Forward-backward propagation on two surfaces and the dephasing representation

1. Premises and definitions

A system has two electronic states, 0 and 1, and a nuclear coordinate q with momentum p. The coordinate is mass-weighted, so the nuclear Hamiltonians are

H₀ = p²/2 + V₀(q),   H₁ = p²/2 + V₁(q).

We define the energy gap ΔV and the mean surface U by

ΔV = H₁ − H₀ = V₁ − V₀,   U = (V₀ + V₁)/2,

so that V₁ = U + ΔV/2 and V₀ = U − ΔV/2. The mean Hamiltonian is p²/2 + U. A prime denotes a derivative with respect to position, a dot a derivative with respect to time, and an asterisk the complex conjugate. We work with one coordinate and extend the result to several in section 4.

Three premises hold throughout, and a fourth is added in section 3.

(P1) Both surfaces are smooth, bounded below and confining. Nothing but the light couples the two electronic states.

(P2) The nuclei start in the thermal state of surface 0, ρ = exp(−βH₀)/Tr exp(−βH₀), with β = 1/(k_B T). We write ⟨A⟩ = Tr(ρA). The Wigner function of ρ is absolutely integrable, and the averages that arise in expansions through fourth order in time exist.

(P3) The light is weak enough for Fermi's golden rule, and the transition dipole does not depend on q (the Condon premise).

The quantity to be computed is

f(t) = Tr[ρ exp(iH₀t/ħ) exp(−iH₁t/ħ)].   (1)

Let |a⟩ be the eigenstates of H₀, with energies E_a and thermal weights w_a, and let |b⟩ be those of H₁, with energies E_b. Inserting both sets into (1) gives

f(t) = Σ_a Σ_b w_a |⟨b|a⟩|² exp[−i(E_b − E_a)t/ħ].   (2)

Hence f(0) = 1 and f(−t) = f(t)*, so it suffices to treat t > 0. The Fourier transform over all times is

L(E) = (1/(2πħ)) ∫ f(t) exp(iEt/ħ) dt = Σ_a Σ_b w_a |⟨b|a⟩|² δ(E − E_b + E_a).   (3)

By (P3) the last expression is the absorption line shape at photon energy E, normalised to unit area.

2. One integral for the forward and the backward propagation

The trace is cyclic, so f(t) = Tr[exp(−iH₁t/ħ) ρ exp(iH₀t/ħ)]. In the position representation this reads

f(t) = ∫ dx dx₀ dz₀ ⟨x|exp(−iH₁t/ħ)|x₀⟩ ⟨x₀|ρ|z₀⟩ ⟨x|exp(−iH₀t/ħ)|z₀⟩*.

The first factor propagates forward from x₀ to x on surface 1. The last factor propagates backward from x to z₀ on surface 0.

Divide t into N steps of length τ = t/N. Under (P1) the Trotter product formula gives each propagator as the limit N → ∞ of a product of N free propagations, each followed by a potential phase. One forward step has the kernel

(2πiħτ)^(−1/2) exp{(i/ħ)[(xₖ − xₖ₋₁)²/(2τ) − τV₁(xₖ)]}.   (4)

One backward step has the complex conjugate of (4), with V₀ in place of V₁ and with positions zₖ in place of xₖ. The prefactors of a forward and a backward step multiply to 1/(2πħτ). The two paths share their end point, x_N = z_N = x. Therefore f is the limit of

f_N = (2πħτ)^(−N) ∫ dx₀…dx_N dz₀…dz_(N−1) ⟨x₀|ρ|z₀⟩ exp(iΦ/ħ),   (5)

where Φ is the forward action minus the backward action:

Φ = Σ_(k=1…N) {[(xₖ − xₖ₋₁)² − (zₖ − zₖ₋₁)²]/(2τ) − τ[V₁(xₖ) − V₀(zₖ)]}.   (6)

3. Mean path, difference path and linearisation

Introduce the mean path and the difference path,

qₖ = (xₖ + zₖ)/2,   yₖ = xₖ − zₖ.

The Jacobian of each pair has modulus 1. The common end point means y_N = 0, so the integration variables are q₀, …, q_N and y₀, …, y_(N−1). As an abbreviation, write pₖ = (qₖ − qₖ₋₁)/τ for k = 1, …, N.

The kinetic part of (6) is a difference of squares. Its k-th term factorises into (qₖ − qₖ₋₁)(yₖ − yₖ₋₁)/τ = pₖ(yₖ − yₖ₋₁). Collecting the coefficient of each yₖ and using y_N = 0 gives

Σ_(k=1…N) pₖ(yₖ − yₖ₋₁) = −p₁y₀ − Σ_(k=1…N−1) (pₖ₊₁ − pₖ)yₖ.   (7)

The kinetic part is thus linear in the difference path as it stands.

In the potential part, substitute V₁ = U + ΔV/2 and V₀ = U − ΔV/2:

V₁(q + y/2) − V₀(q − y/2) = [U(q + y/2) − U(q − y/2)] + [ΔV(q + y/2) + ΔV(q − y/2)]/2.

The first bracket is odd in y and the second is even. Taylor expansion therefore gives

V₁(q + y/2) − V₀(q − y/2) = ΔV(q) + U′(q)y + R(q, y),   (8)

R(q, y) = ΔV″(q)y²/8 + U‴(q)y³/24 + …   (9)

The further terms of R contain the even derivatives of ΔV from the fourth on and the odd derivatives of U from the fifth on. The coefficient of y in (8) is the slope of the mean surface, and this is how the mean Hamiltonian enters.

(P4) The remainder R is dropped from the phase.

If ΔV is at most linear and U is at most quadratic in q, then R vanishes identically and (P4) changes nothing. With (7), (8) and (P4), the phase becomes

Φ = −p₁y₀ − Σ_(k=1…N−1) [pₖ₊₁ − pₖ + τU′(qₖ)]yₖ − τ Σ_(k=1…N) ΔV(qₖ).   (10)

4. The initial-value integral and its prefactor

Every yₖ appears linearly in (10), so the integrals in (5) can be done in four steps.

Step 1: the integral over y₀. Our convention for the Wigner function is

ρ_W(q, p) = (1/(2πħ)) ∫ dy ⟨q + y/2|ρ|q − y/2⟩ exp(−ipy/ħ).   (11)

Integrating (11) over p gives ⟨q|ρ|q⟩, so ρ_W is normalised to 1 with the measure dq dp. In (5), y₀ occurs in the density matrix and in the factor exp(−ip₁y₀/ħ). Its integral is therefore 2πħ ρ_W(q₀, p₁).

Step 2: the integrals over y₁, …, y_(N−1). Each is the Fourier representation of a delta function and gives

2πħ δ(pₖ₊₁ − pₖ + τU′(qₖ)).

Steps 1 and 2 together supply the factor (2πħ)^N. This reduces the prefactor of (5) to τ^(−N).

Step 3: a change of variables. At fixed q₀, replace q₁, …, q_N by p₁, …, p_N. Since qₖ = q₀ + τ(p₁ + … + pₖ), the Jacobian matrix is triangular with τ in every diagonal place. Its determinant τ^N cancels the remaining prefactor.

Step 4: the integrals over p₂, …, p_N. The position qₖ depends on q₀ and p₁, …, pₖ, and not on pₖ₊₁. The arguments of the N − 1 delta functions therefore have a triangular Jacobian matrix with respect to p₂, …, p_N, with 1 in every diagonal place. The integrals give the factor 1 and impose

qₖ = qₖ₋₁ + τpₖ,   pₖ₊₁ = pₖ − τU′(qₖ).   (12)

The two integrals over q₀ and p₁ remain:

f_N = ∫ dq₀ dp₁ ρ_W(q₀, p₁) exp[−(iτ/ħ) Σ_(k=1…N) ΔV(qₖ)].

The recursion (12) is a first-order discretisation of Hamilton's equations for p²/2 + U. As N → ∞ its solution tends to the classical trajectory, and the sum tends to a time integral. The exponential has modulus 1 and ρ_W is absolutely integrable by (P2), so dominated convergence allows the limit to be taken under the integral. Renaming the initial point (q, p), we obtain the dephasing representation

f_DR(t) = ∫ dq dp ρ_W(q, p) exp[−(i/ħ) ∫₀ᵗ ΔV(qₛ) ds].   (13)

Here qₛ is the position at time s of the trajectory that starts at (q, p) and obeys d²qₛ/ds² = −U′(qₛ).

Each trajectory enters (13) with its Wigner weight, a phase and a prefactor of 1. Any decrease of |f_DR| from its initial value 1 thus comes from the spread of phases among the trajectories. Under (P1) to (P4), f is given by (13). When R vanishes identically, no term has been dropped between (5) and (13), and the equality f = f_DR is exact.

For M coordinates, q, p and y become vectors and U′y becomes the scalar product ∇U·y. The factors 2πħ and τ in steps 1 to 3 are each raised to the power M and cancel as before. Equation (13) then holds with the measure of the 2M-dimensional phase space.

5. The linearisation as an expansion in ΔV

The size of the difference path is tied to ΔV through the stationary paths of Φ. In the continuum limit, (6) is

Φ = ∫₀ᵗ [ẋ²/2 − V₁(x) − ż²/2 + V₀(z)] ds.

Variation of the two paths at intermediate times gives d²x/ds² = −V₁′(x) and d²z/ds² = −V₀′(z). Variation of the common end point gives ẋ(t) = ż(t). A stationary path is therefore a classical trajectory that runs forward on V₁ and returns on V₀ from the same phase-space point. Subtracting the two equations of motion gives, for y = x − z,

d²y/ds² = −[U′(x) − U′(z)] − [ΔV′(x) + ΔV′(z)]/2,   y(t) = ẏ(t) = 0.   (14)

Now replace ΔV by λΔV, keeping U, t and the common phase-space point fixed. At λ = 0 the solution of (14) is y = 0. Solutions of a smooth differential equation depend smoothly on its parameters over a finite time, so y is of order λ.

The two leading terms of (9) are then of orders λ·λ² and λ³. Along the stationary paths, (P4) keeps the phase through order λ² and drops terms of order λ³.

To run the trajectories on V₀ instead, one has to split U′y = V₀′y + ΔV′y/2 and drop the last term as well. Steps 1 to 4 then give (13) with V₀ in place of U in the equation of motion. The additional dropped term is of order λ², so this variant keeps one order less of the phase. Section 7 derives its effect on a line shape.

6. Short times

Expanding the two exponentials in (1) gives

f(t) = 1 − (it/ħ)⟨ΔV⟩ − (t²/(2ħ²))⟨H₀² − 2H₀H₁ + H₁²⟩ + O(t³).

With H₁ = H₀ + ΔV, the operator in the last average is ΔV² + [ΔV, H₀]. The commutator has zero average because ρ commutes with H₀. Taking the logarithm,

ln f(t) = −(it/ħ)⟨ΔV⟩ − σ²t²/(2ħ²) + O(t³),   σ² = var(ΔV) = ⟨ΔV²⟩ − ⟨ΔV⟩².   (15)

By (3), f is the Fourier transform of the normalised distribution L(E). Equation (15) therefore identifies ⟨ΔV⟩ as the mean of the line shape and σ² as its variance.

In (13), qₛ = q + ps + O(s²), so

∫₀ᵗ ΔV(qₛ) ds = ΔV(q)t + ΔV′(q)p t²/2 + O(t³).

The position kernel of the thermal state is real and symmetric, which makes ρ_W even in p by (11). The term ΔV′(q)p therefore averages to zero. The averages of ΔV and ΔV² over ρ_W equal the quantum averages, because the integral of ρ_W over p is ⟨q|ρ|q⟩. Hence f_DR has the same expansion (15) as f, whether or not R vanishes.

The trajectory from (q, p) at time −s has the same position as the trajectory from (q, −p) at time s. Since ρ_W is even in p, this gives f_DR(−t) = f_DR(t)*, the relation that f obeys by (2). Both moduli are thus even in t, and their logarithms have no cubic term. For f and f_DR alike,

|f(t)| = exp[−σ²t²/(2ħ²) + O(t⁴)].   (16)

7. Displaced oscillators of equal frequency

Take

V₀ = ω²q²/2,   V₁ = E₀₀ + ω²(q − d)²/2,   S = ωd²/(2ħ).   (17)

Here d is the displacement, E₀₀ is the energy of the zero-phonon transition, and S is the Huang-Rhys factor. The energy released when the nuclei relax on surface 1 is V₁(0) − V₁(d) = ω²d²/2 = Sħω. The gap and the mean surface are

ΔV = E₀₀ + Sħω − ω²dq,   U = ω²(q − d/2)²/2 + E₀₀/2 + Sħω/4.

The gap is linear and U is quadratic, so R = 0 and (13) is exact for every d, T and t.

The trajectory on U oscillates about d/2:

qₛ = d/2 + (q − d/2) cos ωs + (p/ω) sin ωs.   (18)

When (18) is inserted into ΔV, the constant part d/2 contributes −ω²d²/2 and cancels Sħω. Integrating the other terms, with ωd²/2 = ħS, gives

∫₀ᵗ ΔV(qₛ) ds = E₀₀t + ħS sin ωt − ωdq sin ωt − dp(1 − cos ωt).   (19)

In (19), and in ΔV above, dq and dp stand for the products d·q and d·p.

For the initial state we use Mehler's formula for the thermal density matrix of a harmonic oscillator:

⟨x|ρ|z⟩ ∝ exp{−ω[(x² + z²) cosh βħω − 2xz]/(2ħ sinh βħω)}.

With x = q + y/2 and z = q − y/2, the exponent separates into

−(ω/ħ) tanh(βħω/2) q² − (ω/(4ħ)) coth(βħω/2) y².

Let n = 1/[exp(βħω) − 1] be the thermal occupation, so that coth(βħω/2) = 2n + 1. The Fourier transform (11) turns the Gaussian in y into a Gaussian in p. Then ρ_W is a product of two independent Gaussians of zero mean, with variances

⟨q²⟩ = (2n + 1)ħ/(2ω),   ⟨p²⟩ = (2n + 1)ħω/2.   (20)

By (19), the part of the phase in (13) that depends on the initial point is

X = (d/ħ)[ωq sin ωt + p(1 − cos ωt)].

This is a Gaussian variable of zero mean, so the average of exp(iX) is exp(−⟨X²⟩/2). From (20),

⟨X²⟩ = S(2n + 1)[sin² ωt + (1 − cos ωt)²] = 2S(2n + 1)(1 − cos ωt).

The result is

f(t) = exp[−iE₀₀t/ħ − iS sin ωt − S(2n + 1)(1 − cos ωt)].   (21)

The gap has the mean E₀₀ + Sħω and the variance σ² = ω⁴d²⟨q²⟩ = S(2n + 1)(ħω)². Expanding the cosine in (21) reproduces (16) with this variance. Because 1 − cos ωt ≤ (ωt)²/2, the short-time Gaussian is a lower bound on |f| in this model. The modulus reaches its minimum exp[−2S(2n + 1)] at t = π/ω and returns to 1 at t = 2π/ω.

To obtain the line shape, write the sine and cosine in (21) as exponentials:

f(t) = exp[−iE₀₀t/ħ − S(2n + 1)] exp[S(n + 1) exp(−iωt) + Sn exp(iωt)].

The modified Bessel functions Iₘ have the generating function exp[(ξ/2)(u + 1/u)] = Σₘ Iₘ(ξ)uᵐ, where m runs over all integers and I₋ₘ = Iₘ. The last factor of f has this form with ξ = 2S√(n(n + 1)) and u = √((n + 1)/n) exp(−iωt). Using (n + 1)/n = exp(βħω) and transforming term by term with (3), we find the Huang-Rhys line shape

L(E) = Σₘ Pₘ δ(E − E₀₀ − mħω),

Pₘ = exp[−S(2n + 1) + mβħω/2] Iₘ(2S√(n(n + 1))).   (22)

The integer m is the net number of vibrational quanta created. The weights obey P₋ₘ = exp(−mβħω)Pₘ. As T → 0, n tends to zero, and expanding exp[S exp(−iωt)] gives the Poisson weights Pₘ = exp(−S)Sᵐ/m! for m ≥ 0, with no weight at negative m.

The variant with trajectories on V₀ uses qₛ = q cos ωs + (p/ω) sin ωs. The variable X is unchanged, but Sħω is no longer cancelled, so S sin ωt in (21) is replaced by Sωt. The modulus of f stays the same. The generating function, now with ξ = S(2n + 1) and u = exp(−iωt), gives lines at E₀₀ + (m + S)ħω with weights

Wₘ = exp[−S(2n + 1)] Iₘ(S(2n + 1)).   (23)

This spectrum is symmetric about E₀₀ + Sħω. For S > 0 it has weight below E₀₀ even at T = 0, whereas (3) allows no transition below E₀₀ at that temperature. The exactness of (21) therefore depends on running the trajectories on the mean surface.

8. Illustration: a model CdSe quantum dot

State 0 is the empty dot, and state 1 contains one electron-hole pair. We model the dot as an isotropic, linear dielectric sphere with an assumed radius r_e = 2 nm. Its static and high-frequency dielectric constants are taken as those of bulk wurtzite CdSe, ε_s = 9.5 and ε_∞ = 6.1 (compiled values at 300 K, Rakita 2019). The temperature is T = 300 K.

The lattice is represented by longitudinal optical modes with one common, assumed quantum ħω = 25 meV. The charge of the pair couples linearly to these modes, so it displaces them without changing their frequency. An orthogonal transformation of the mode coordinates leaves the kinetic energy and V₀ unchanged, and we choose it so that one axis points along the displacement. The other coordinates then have the same Hamiltonian in both states and contribute a factor 1 to (1). The model thus reduces to (17).

Each carrier is given the fixed ground-state density of an infinite spherical well of radius r_c, proportional to sin²(πr/r_c)/r² for r < r_c. For the electron r_c = r_e, and for the hole r_c is a smaller, assumed radius r_h = 1 nm. The fraction of a carrier's charge inside the radius r is g(r/r_c). Integrating the radial distribution 2 sin²(πv) gives

g(v) = v − sin(2πv)/(2π) for v ≤ 1,   g(v) = 1 for v > 1.

With e the elementary charge, Gauss's law gives the radial electric displacement in SI units:

D(r) = e[g(r/r_h) − g(r/r_e)]/(4πr²).

It vanishes for r > r_e, so the medium around the dot does not enter.

A linear dielectric of relative permittivity ε stores the energy density D²/(2ε₀ε), where ε₀ is the vacuum permittivity. With the lattice held at q = 0, the charge is screened with ε_∞. With the lattice relaxed to q = d, it is screened with ε_s. The difference of the two energies is V₁(0) − V₁(d), so integration over the sphere with v = r/r_e gives

Sħω = [e²/(8πε₀r_e)] (1/ε_∞ − 1/ε_s) J,

J = ∫₀¹ [g(v r_e/r_h) − g(v)]² dv/v².   (24)

The following numbers rest on the assumed radii and phonon energy, and are results of the model. Quadrature gives J = 0.905. The relaxation energy is then Sħω = 19.1 meV, and the Huang-Rhys factor is S = 0.765. The thermal occupation is n = 0.613.

The line shape has its mean at 19.1 meV above E₀₀ and a standard deviation σ = 32.6 meV. The decay time of the Gaussian in (16) is ħ/σ = 20.2 fs. At that time (21) gives |f| = 0.621, and the Gaussian gives 0.607. The modulus falls to 0.0332 at 82.7 fs and returns to 1 at 165 fs.

The modulus of the exact result (21) is compared below with the short-time Gaussian of (16), as a function of time for S = 0.765, ħω = 25 meV and T = 300 K. The two curves stay close up to about t = ħ/σ, and the Gaussian never exceeds the exact modulus. At later times the Gaussian decays to zero, whereas the exact modulus recovers fully after one vibrational period, 2π/ω.

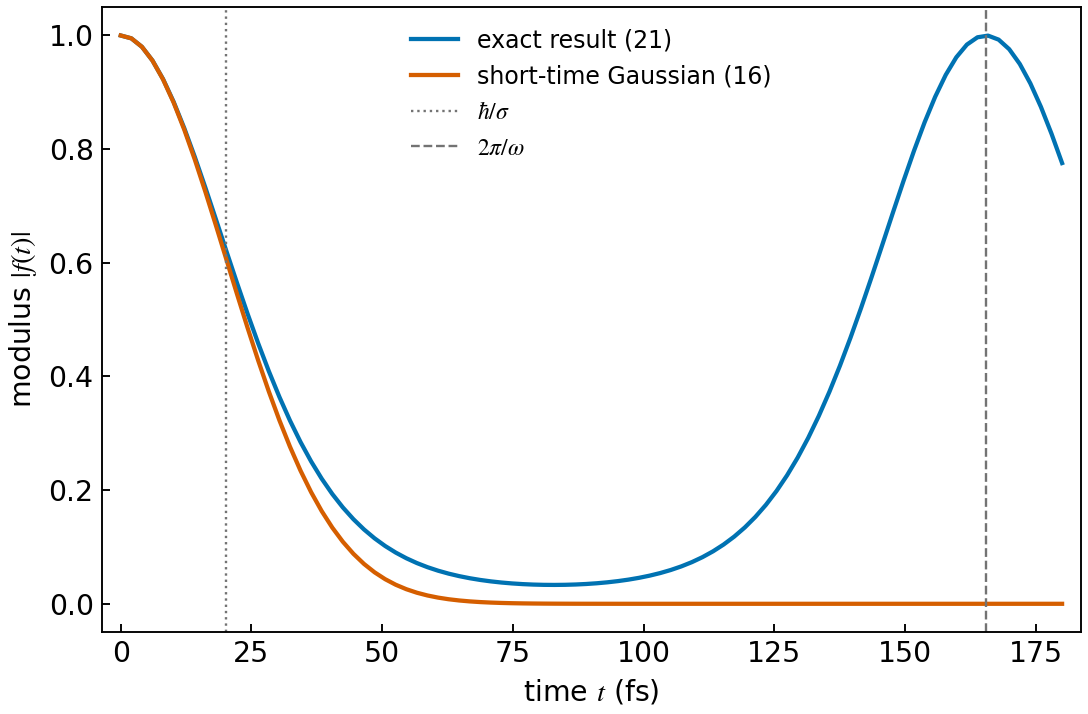

The table lists the lines from m = −2 to m = 3. The second and third columns follow from (22), with trajectories on the mean surface. The last two follow from (23), with trajectories on V₀.

m | E − E₀₀ on U (meV) | Pₘ | E − E₀₀ on V₀ (meV) | Wₘ
−2 | -50.0 | 0.024 | -30.9 | 0.083
−1 | -25.0 | 0.113 | -5.9 | 0.219
0 | 0 | 0.304 | 19.1 | 0.340
1 | 25.0 | 0.296 | 44.1 | 0.219
2 | 50.0 | 0.167 | 69.1 | 0.083
3 | 75.0 | 0.066 | 94.1 | 0.022

Trajectories on V₀ shift the ladder of lines by 19.1 meV and give equal weights to m = −1 and m = 1. Trajectories on the mean surface give the quantum line shape of the model, with the weight 0.304 at E₀₀ and the sideband ratio P₋₁/P₁ = exp(−βħω) = 0.380.